\section*{How long should the chlorine dose last?}

A cycle of atomic layer etching on silicon has a chlorination step of duration $t$, which modifies the surface, and further steps that switch the gases and remove the modified layer. A longer dose removes more silicon per cycle but also lengthens the cycle. This guide finds the dose time that gives the greatest etch rate. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item Each cycle starts with a bare surface. The modified fraction $\theta$ of the surface sites obeys Langmuir kinetics with a constant time constant $\tau>0$: the rate of modification is proportional to the fraction of sites still bare.
\item The removal step takes away all modified material and no unmodified silicon. The etch per cycle (EPC) is therefore $E_s\theta(t)$, where $E_s$ is its value for a fully modified surface.
\item All steps other than the dose take a fixed total time $h\tau$ with $h>0$. No chlorination occurs during them.
\end{enumerate}

The etch rate $R$ is the EPC divided by the full cycle time. The symbol $\ln$ denotes the natural logarithm, and $x=t/\tau$ is the dose time in units of $\tau$.

\subsection*{2. The modified fraction}

Premise 1 reads
\begin{equation}
\frac{d\theta}{dt}=\frac{1-\theta}{\tau},\qquad \theta(0)=0 .
\label{eq:langmuir}
\end{equation}

\textbf{Predict.} Which product of $1-\theta$ and a function of time stays constant?

Try $(1-\theta)e^{t/\tau}$. By the product rule and \eqref{eq:langmuir},
\begin{equation}
\frac{d}{dt}\left[(1-\theta)e^{t/\tau}\right]
=\left[-\frac{d\theta}{dt}+\frac{1-\theta}{\tau}\right]e^{t/\tau}=0 .
\end{equation}
The product keeps its initial value of 1, so
\begin{equation}
\theta(t)=1-e^{-t/\tau}.
\end{equation}

\subsection*{3. The rate to be maximised}

The cycle lasts $t+h\tau=\tau(x+h)$. With premise 2 the etch rate becomes
\begin{equation}
R(x)=\frac{E_s}{\tau}\,\frac{1-e^{-x}}{x+h},\qquad x\ge 0 .
\label{eq:rate}
\end{equation}
The prefactor $E_s/\tau$ does not depend on $x$, so it has no influence on the position of the maximum.

\textbf{Predict.} What is $R$ at $x=0$, and what does it approach as $x\to\infty$?

Both values are zero. At $x=0$ nothing has been modified. At large $x$ the numerator stays below 1 while the denominator grows without bound. Between these ends $R$ is positive and continuous, so it has a maximum at some finite $x>0$.

\subsection*{4. The condition for the maximum}

The quotient rule applied to \eqref{eq:rate} gives
\begin{equation}
\frac{dR}{dx}=\frac{E_s}{\tau}\,
\frac{e^{-x}(x+h)-(1-e^{-x})}{(x+h)^2}.
\end{equation}
Taking $e^{-x}$ out of the numerator leaves
\begin{equation}
\frac{dR}{dx}=\frac{E_s}{\tau}\,
\frac{e^{-x}}{(x+h)^2}\,g(x),\qquad g(x)=1+x+h-e^{x}.
\label{eq:slope}
\end{equation}
The factors in front of $g$ are positive, so $g$ alone sets the sign of the slope.

\textbf{Predict.} How many times does $g$ change sign for $x>0$?

It does so once. At the start $g(0)=h>0$. The derivative $g'(x)=1-e^x$ is negative for $x>0$, so $g$ falls steadily. For $x>0$ the exponential series gives $e^x>1+x+x^2/2$, hence $g(x)<h-x^2/2$, which is negative for every $x>\sqrt{2h}$. Thus $g$ has exactly one positive zero $x_*$. The rate rises before it and falls after it, so $x_*$ is the global maximum, and it satisfies
\begin{equation}
e^{x_*}=1+x_*+h .
\label{eq:condition}
\end{equation}

The same condition can be read as a stopping rule. Setting the numerator of the quotient rule to zero gives
\begin{equation}
e^{-x_*}=\frac{1-e^{-x_*}}{x_*+h}.
\label{eq:marginal}
\end{equation}
Multiplied by $E_s/\tau$, the left side is the EPC gained per unit of additional dose time, and the right side is the average etch rate. The dose should end when the two become equal.

\subsection*{5. Solving for the dose time}

The unknown in \eqref{eq:condition} stands both inside and outside an exponential. The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$, so the aim is to reach the form $we^w=z$.

\textbf{Predict.} Which substitution makes the right side of \eqref{eq:condition} a single symbol?

Set $y=1+h+x_*$. Then $x_*=y-1-h$, and \eqref{eq:condition} becomes $e^{y-1-h}=y$. Multiplication by $-e^{-y}$ gives
\begin{equation}
(-y)\,e^{-y}=-e^{-1-h}.
\label{eq:lambertform}
\end{equation}
Hence $-y$ is a value of $W$ at $z=-e^{-1-h}$.

Because $h>0$, this argument lies between $-1/e$ and 0. The function $we^w$ has derivative $(1+w)e^w$. It therefore falls from 0 to $-1/e$ as $w$ runs from $-\infty$ to $-1$, and rises from $-1/e$ to 0 as $w$ runs from $-1$ to 0. Two real solutions exist: $W_0(z)$ between $-1$ and 0, and $W_{-1}(z)$ below $-1$.

\textbf{Predict.} Which branch describes a positive dose time?

For $x_*>0$ we have $y>1+h>1$, so $-y<-1$. This selects the lower branch:
\begin{equation}
\boxed{\,t_*=x_*\tau,\qquad x_*=-1-h-W_{-1}\!\left(-e^{-1-h}\right)\,}
\label{eq:result}
\end{equation}
The other branch has $0<y<1$ and gives $x=y-1-h<-h$, a negative time.

\subsection*{6. Coverage and rate at the maximum}

Equation \eqref{eq:condition} gives $e^{-x_*}=1/(1+h+x_*)$. The modified fraction at the end of the best dose is therefore
\begin{equation}
\theta_*=1-\frac{1}{1+h+x_*}=\frac{x_*+h}{1+h+x_*}.
\label{eq:coverage}
\end{equation}
Substitution into \eqref{eq:rate} cancels the factor $x_*+h$:
\begin{equation}
R_*=\frac{E_s}{\tau\,(1+h+x_*)} .
\label{eq:maxrate}
\end{equation}

\subsection*{7. Switching much slower than chlorination}

Slow gas switching means $h\gg1$.

\textbf{Predict.} Does the best dose grow in proportion to $h$, or more slowly?

Take the logarithm of \eqref{eq:condition} and separate the factor $1+h$:
\begin{equation}
x_*=\ln(1+h)+\ln\!\left(1+\frac{x_*}{1+h}\right).
\end{equation}
The second term is positive, which gives a lower bound. Since $\ln(1+u)<u$ for $u>0$, it is also smaller than $x_*/(1+h)$. Moving that quantity to the left gives $x_*h/(1+h)<\ln(1+h)$. Together,
\begin{equation}
\ln(1+h)<x_*<\left(1+\frac1h\right)\ln(1+h).
\label{eq:bounds}
\end{equation}
The ratio of the two bounds tends to 1 as $h\to\infty$, so $t_*/[\tau\ln(1+h)]\to1$. The growth is logarithmic.

The overhead $h$ is varied along the logarithmic axis of the figure, which shows the best dose $x_*$ from \eqref{eq:result} between the two bounds of \eqref{eq:bounds}. Both times are in units of $\tau$, so no other parameter has to be fixed. The bounds lie well apart at small $h$ and close in on the best dose as $h$ grows.

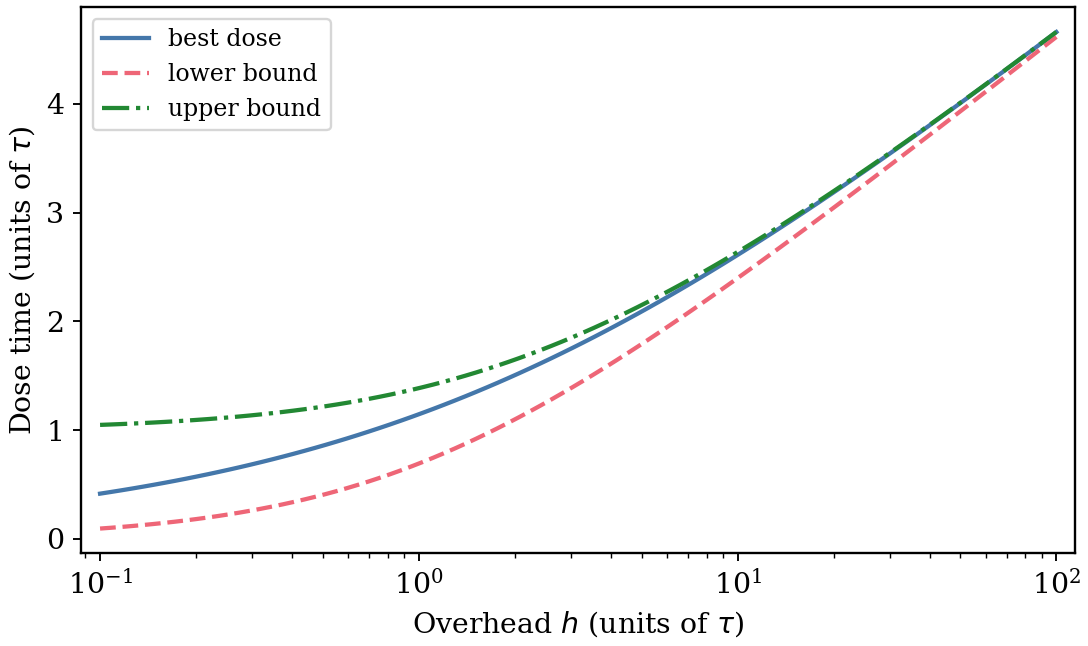

Two consequences follow. The ratio of dose time to overhead, $x_*/h$, tends to zero, because the upper bound divided by $h$ does. The unmodified fraction $1/(1+h+x_*)$ also tends to zero. With slow switching, the best dose comes close to saturation while taking a vanishing share of the cycle.

\subsection*{8. Numerical illustration}

Consider a model silicon surface with an assumed chlorination time constant $\tau=$ 0.5~s and an assumed saturated etch per cycle $E_s=$ 5~\AA. The given cycle has two gas switches of 8~s each and a removal step of 4~s. One switch lasts 16 time constants. The overhead is 20~s, so $h=$ 40.

\textbf{Predict.} Use \eqref{eq:bounds} to bracket $x_*$ before evaluating the Lambert function.

The bounds are 3.714 and 3.806. Equation \eqref{eq:result} gives $x_*=$ 3.802, which lies between them. The best dose time is
\begin{equation}
t_*=x_*\tau=1.90\ \mathrm{s}.
\end{equation}
It takes up 8.68\% of the cycle. By \eqref{eq:coverage} the modified fraction reaches 97.8\%, and by \eqref{eq:maxrate} the greatest etch rate is 0.223~\AA/s.

Equation \eqref{eq:rate} tests the position of this maximum:

\begin{center}
\begin{tabular}{lcc}
Dose & Dose time (s) & Etch rate (\AA/s)\\
\hline
$t_*/2$ & 0.951 & 0.203\\
$t_*$ & 1.90 & 0.223\\
$2t_*$ & 3.80 & 0.210
\end{tabular}
\end{center}

Halving the dose lowers the rate by 9.05\%, since too little silicon is modified per cycle. Doubling it lowers the rate by 5.93\%, since the added time modifies few further sites. These values belong to the model with its assumed $\tau$ and $E_s$; the best dose time depends on $\tau$ and the overhead, but not on $E_s$.